Dear colleague,

The on-axis brightness of an optimised mask and the positions of its phase rings together determine two things about a projection lens and its detector: the numerical aperture $\mathrm{NA}$ and a relative detector gain $g$. The exercise below asks you to infer both from three readings, and the solution follows.

## The model and the readings

Take a dry ArF lens at a vacuum wavelength $\lambda$ of 193 nm, with coherent illumination along the axis. The model is scalar and in focus. The pupil is circular and unaberrated, with amplitude 1 inside its edge. All mask lengths are quoted at wafer scale, so the reduction ratio drops out.

The mask is programmable. Inside a radius $R$ its real amplitude transmission $m(r)$ can take any value from $-1$ to $1$; outside $R$ it is opaque. Brightness is measured at the image point on the axis and divided by the open-field brightness, the open field being $m=1$ everywhere. The detector may respond differently to a narrow peak and to an open field. I describe this by a constant $g$, the same for all mask radii:

$$y(R)=g\,E(R)^2,$$

where $E$ is the on-axis amplitude relative to the open field.

The mask is adjusted ring by ring for the greatest brightness. Counted outwards from the axis, 14 sign changes of $m$ are found inside the larger radius. The following values were made for this exercise and rounded as data are. Errors are standard deviations and are taken as independent.

| Reading | Value | Error |
|---|---|---|
| Radius $r_{14}$ of the 14th sign change | 1478 nm | 2 nm |
| Brightness $y_1$ at $R_1$ = 1500 nm | 36.6 | 0.4 |
| Brightness $y_2$ at $R_2$ = 800 nm | 18.4 | 0.2 |

The wavelength, the two mask radii and the count of 14 are taken as free of error.

**Problem.** Infer $\mathrm{NA}$ and $g$ from $r_{14}$ and $y_1$, with their errors and their correlation. Then use $y_2$ as a check.

## The brightest mask

The lens passes spatial frequencies up to $\rho=\mathrm{NA}/\lambda$. Its amplitude response to a point is the Fourier transform of the pupil:

$$h(r)=2\pi\int_0^{\rho}J_0(2\pi f r)\,f\,df=\frac{\rho\,J_1(2\pi\rho r)}{r}.$$

The open field contains the zero frequency alone, which the pupil passes with amplitude 1. With this normalisation the on-axis amplitude is

$$E=2\pi\int_0^R m(r)\,h(r)\,r\,dr .$$

Since $|m|\le 1$,

$$|E|\le 2\pi\int_0^R |h(r)|\,r\,dr,$$

and the bound is reached by $m=\operatorname{sign}(h)$. The overall sign is free, because brightness depends on $E^2$; I take $E>0$. The best mask is therefore a central disc surrounded by rings of alternating sign.

This also explains how you can find the rings without knowing $\mathrm{NA}$. Changing $m$ by $\delta m$ in a thin ring of width $dr$ changes $E$ by $2\pi r\,h(r)\,\delta m\,dr$. With $E>0$, the brightness rises with $m$ where $h>0$ and falls where $h<0$. The sign changes of the mask sit at the zeros of $h$.

Put $x=2\pi\rho r$ and $X=2\pi\,\mathrm{NA}\,R/\lambda$. The greatest amplitude becomes

$$E(X)=\int_0^X |J_1(x)|\,dx .$$

Let $j_k$ be the $k$-th positive zero of $J_1$. Because $J_0'=-J_1$, these zeros are the extrema of $J_0$, and $J_0(j_k)$ has the sign $(-1)^k$. Adding the lobes up to a point with $j_N\le X\le j_{N+1}$ gives

$$E(X)=1+2\sum_{k=1}^{N}|J_0(j_k)|-(-1)^N J_0(X).$$

This is the formula I use for the inversion.

## Growth with radius, and what it leaves undetermined

For large $x$,

$$J_1(x)=\sqrt{\frac{2}{\pi x}}\cos\!\left(x-\frac{3\pi}{4}\right)+O(x^{-3/2}).$$

The mean of $|\cos|$ is $2/\pi$. Replacing it by its mean gives the leading amplitude

$$E_0(X)=\frac{2}{\pi}\sqrt{\frac{2}{\pi}}\int_0^X\frac{dx}{\sqrt{x}}=\frac{4}{\pi}\sqrt{\frac{2X}{\pi}} .$$

The difference $E-E_0$ tends to a constant. The $O(x^{-3/2})$ term is integrable at infinity. The remaining oscillation $|\cos|-2/\pi$ has zero mean, so its integral with the decreasing weight $x^{-1/2}$ converges. Squaring gives

$$E^2=\frac{32X}{\pi^3}+O(\sqrt X)=\frac{64}{\pi^2}\,\frac{\mathrm{NA}\,R}{\lambda}+O(\sqrt R).$$

The brightness relative to the open field thus grows linearly with mask radius at leading order.

For the inverse problem this has a direct consequence. In the leading law the reading is

$$y\simeq \frac{64}{\pi^2}\,\frac{g\,\mathrm{NA}\,R}{\lambda},$$

which contains the product $g\,\mathrm{NA}$ and neither factor separately. The ring position supplies the missing information, since it depends on $\mathrm{NA}$ and not on $g$.

## Inferring the two parameters

The 14th sign change lies at $2\pi\,\mathrm{NA}\,r_{14}/\lambda=j_{14}$, with $j_{14}$ = 44.7593. Hence

$$\mathrm{NA}=\frac{j_{14}\,\lambda}{2\pi r_{14}} ,$$

which gives **NA = 0.9302**.

The scaled mask radius follows without the wavelength:

$$X_1=\frac{2\pi\,\mathrm{NA}\,R_1}{\lambda}=j_{14}\frac{R_1}{r_{14}} .$$

Its value is 45.426, between $j_{14}$ and $j_{15}$ = 47.901, as the count of 14 requires. The lobe formula with $N=14$ gives $E(X_1)$ = 6.238, so an ideal detector would read $E(X_1)^2$ = 38.91. Therefore

$$g=\frac{y_1}{E(X_1)^2},$$

which gives **g = 0.941**.

Had you used the leading linear law at this radius, it would have put the ideal brightness at 46.88 and the gain at 0.781. That gain is too low by 15 of the standard deviations derived below. The cause is the constant in $E-E_0$: at $X_1$ this difference is −0.609, and its product with $2E_0$ enters the brightness. The linear law describes the growth as $R\to\infty$; the finite mask needs the lobe sum.

How far does the leading linear law overstate the ideal brightness of a finite mask? The plot compares it with the lobe sum $E^2$ as the mask radius $R$ varies, with $\lambda$ = 193 nm and the inferred $\mathrm{NA}$ = 0.9302 held fixed. The lobe sum climbs in steps, levelling off at each sign change of the mask, and lies below the straight line by 5.6 at $R_2$ and by 8.0 at $R_1$.

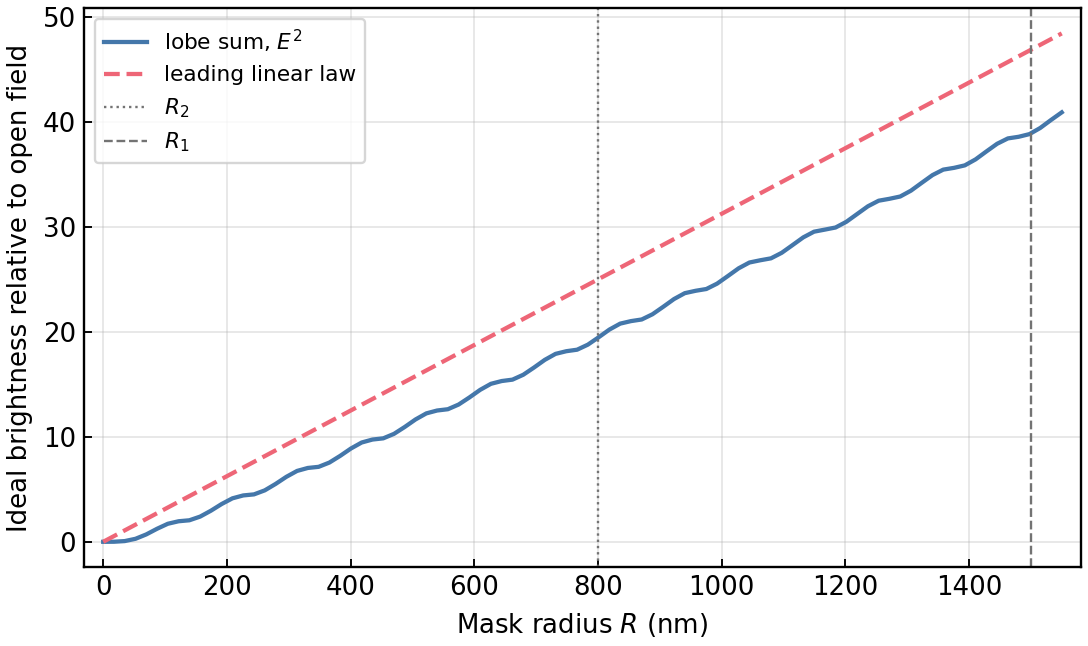

## How the errors carry through

For small errors, the expression for $\mathrm{NA}$ gives

$$\frac{\delta\mathrm{NA}}{\mathrm{NA}}=-\frac{\delta r_{14}}{r_{14}},\qquad
\sigma_{\mathrm{NA}}=\mathrm{NA}\,\frac{\sigma_r}{r_{14}} .$$

The standard deviation of $\mathrm{NA}$ is 0.0013.

For $g$, use $dE/dX=|J_1(X)|$ and $\delta X_1/X_1=-\delta r_{14}/r_{14}$:

$$\frac{\delta g}{g}=\frac{\delta y_1}{y_1}+c_1\frac{\delta r_{14}}{r_{14}},\qquad
c_1=\frac{2X_1|J_1(X_1)|}{E(X_1)} .$$

Here $c_1$ = 1.07. As the two readings have independent errors,

$$\left(\frac{\sigma_g}{g}\right)^2=\left(\frac{\sigma_{y_1}}{y_1}\right)^2+c_1^2\left(\frac{\sigma_r}{r_{14}}\right)^2 .$$

The first contribution to $\sigma_g/g$ is 1.1 percent and the second is 0.14 percent. Together they give $\sigma_g$ = 0.010. The brightness reading dominates the error of the gain.

The two inferred parameters share the error of $r_{14}$, so they are correlated:

$$\operatorname{corr}(\mathrm{NA},g)=-\frac{c_1\,\sigma_r/r_{14}}{\sigma_g/g},$$

with the value −0.13. A radius read too large lowers $\mathrm{NA}$ and raises $g$.

You can remove this correlation by your choice of mask radius. If the mask ends at the 14th sign change itself, $R_1=r_{14}$, then $X_1=j_{14}$ and $J_1(X_1)=0$. The coefficient $c_1$ vanishes, and $g$ depends on the brightness reading alone.

A wrong count is a different kind of error. If the ring called 14th were the 13th, $j_{13}$ would replace $j_{14}$, and the inferred $\mathrm{NA}$ would fall by 7.0 percent. This is a discrete shift, and $\sigma_{\mathrm{NA}}$ does not include it.

## If the rings themselves are misplaced

So far $\sigma_r$ has described the reading of a radius on a correctly adjusted mask. Suppose instead that every sign change is set wrongly by the same small distance $d$. In the scaled coordinate the displacement is $\delta=2\pi\,\mathrm{NA}\,d/\lambda$. Near a zero, $|J_1|$ rises as $|J_0(j_k)|\,|x-j_k|$, because $J_1'(j_k)=J_0(j_k)$. The misplaced strip contributes with the wrong sign, so its area counts twice:

$$\Delta E=-2\sum_{k=1}^{14}\frac{|J_0(j_k)|\,\delta^2}{2}=-\delta^2\sum_{k=1}^{14}|J_0(j_k)| .$$

The loss is quadratic in $d$, as it must be near a maximum. For $d=\sigma_r$ the brightness falls by a fraction $2|\Delta E|/E$ of 0.31 percent. This is smaller than the fractional error of $y_1$. If such a setting error were present and left out of the analysis, the loss of brightness would by itself lower the inferred $g$ by that same fraction.

## Check with the smaller mask

The reading $y_2$ has not been used yet. At $R_2$ the scaled radius is $X_2$ = 24.23, which lies between $j_7$ and $j_8$. The lobe formula with $N=7$ gives $E(X_2)$ = 4.409, and the predicted reading is

$$y_2^{\text{pred}}=g\,E(X_2)^2=y_1\,\frac{E(X_2)^2}{E(X_1)^2},$$

or 18.29, against the measured 18.4.

The prediction inherits the errors of $y_1$ and $r_{14}$. With $c_2=2X_2|J_1(X_2)|/E(X_2)$, the variance of the difference is

$$\sigma_\Delta^2=\sigma_{y_2}^2+\left(y_2^{\text{pred}}\right)^2\left[\left(\frac{\sigma_{y_1}}{y_1}\right)^2+(c_1-c_2)^2\left(\frac{\sigma_r}{r_{14}}\right)^2\right].$$

The difference $c_1-c_2$ appears because an error in $r_{14}$ shifts both scaled radii together. The result is $\sigma_\Delta$ = 0.28, so measurement and prediction differ by 0.40 standard deviations. The third reading agrees with a gain that does not depend on mask radius.

The answer to the exercise is thus $\mathrm{NA}$ = 0.9302 ± 0.0013 and $g$ = 0.941 ± 0.010, with correlation −0.13.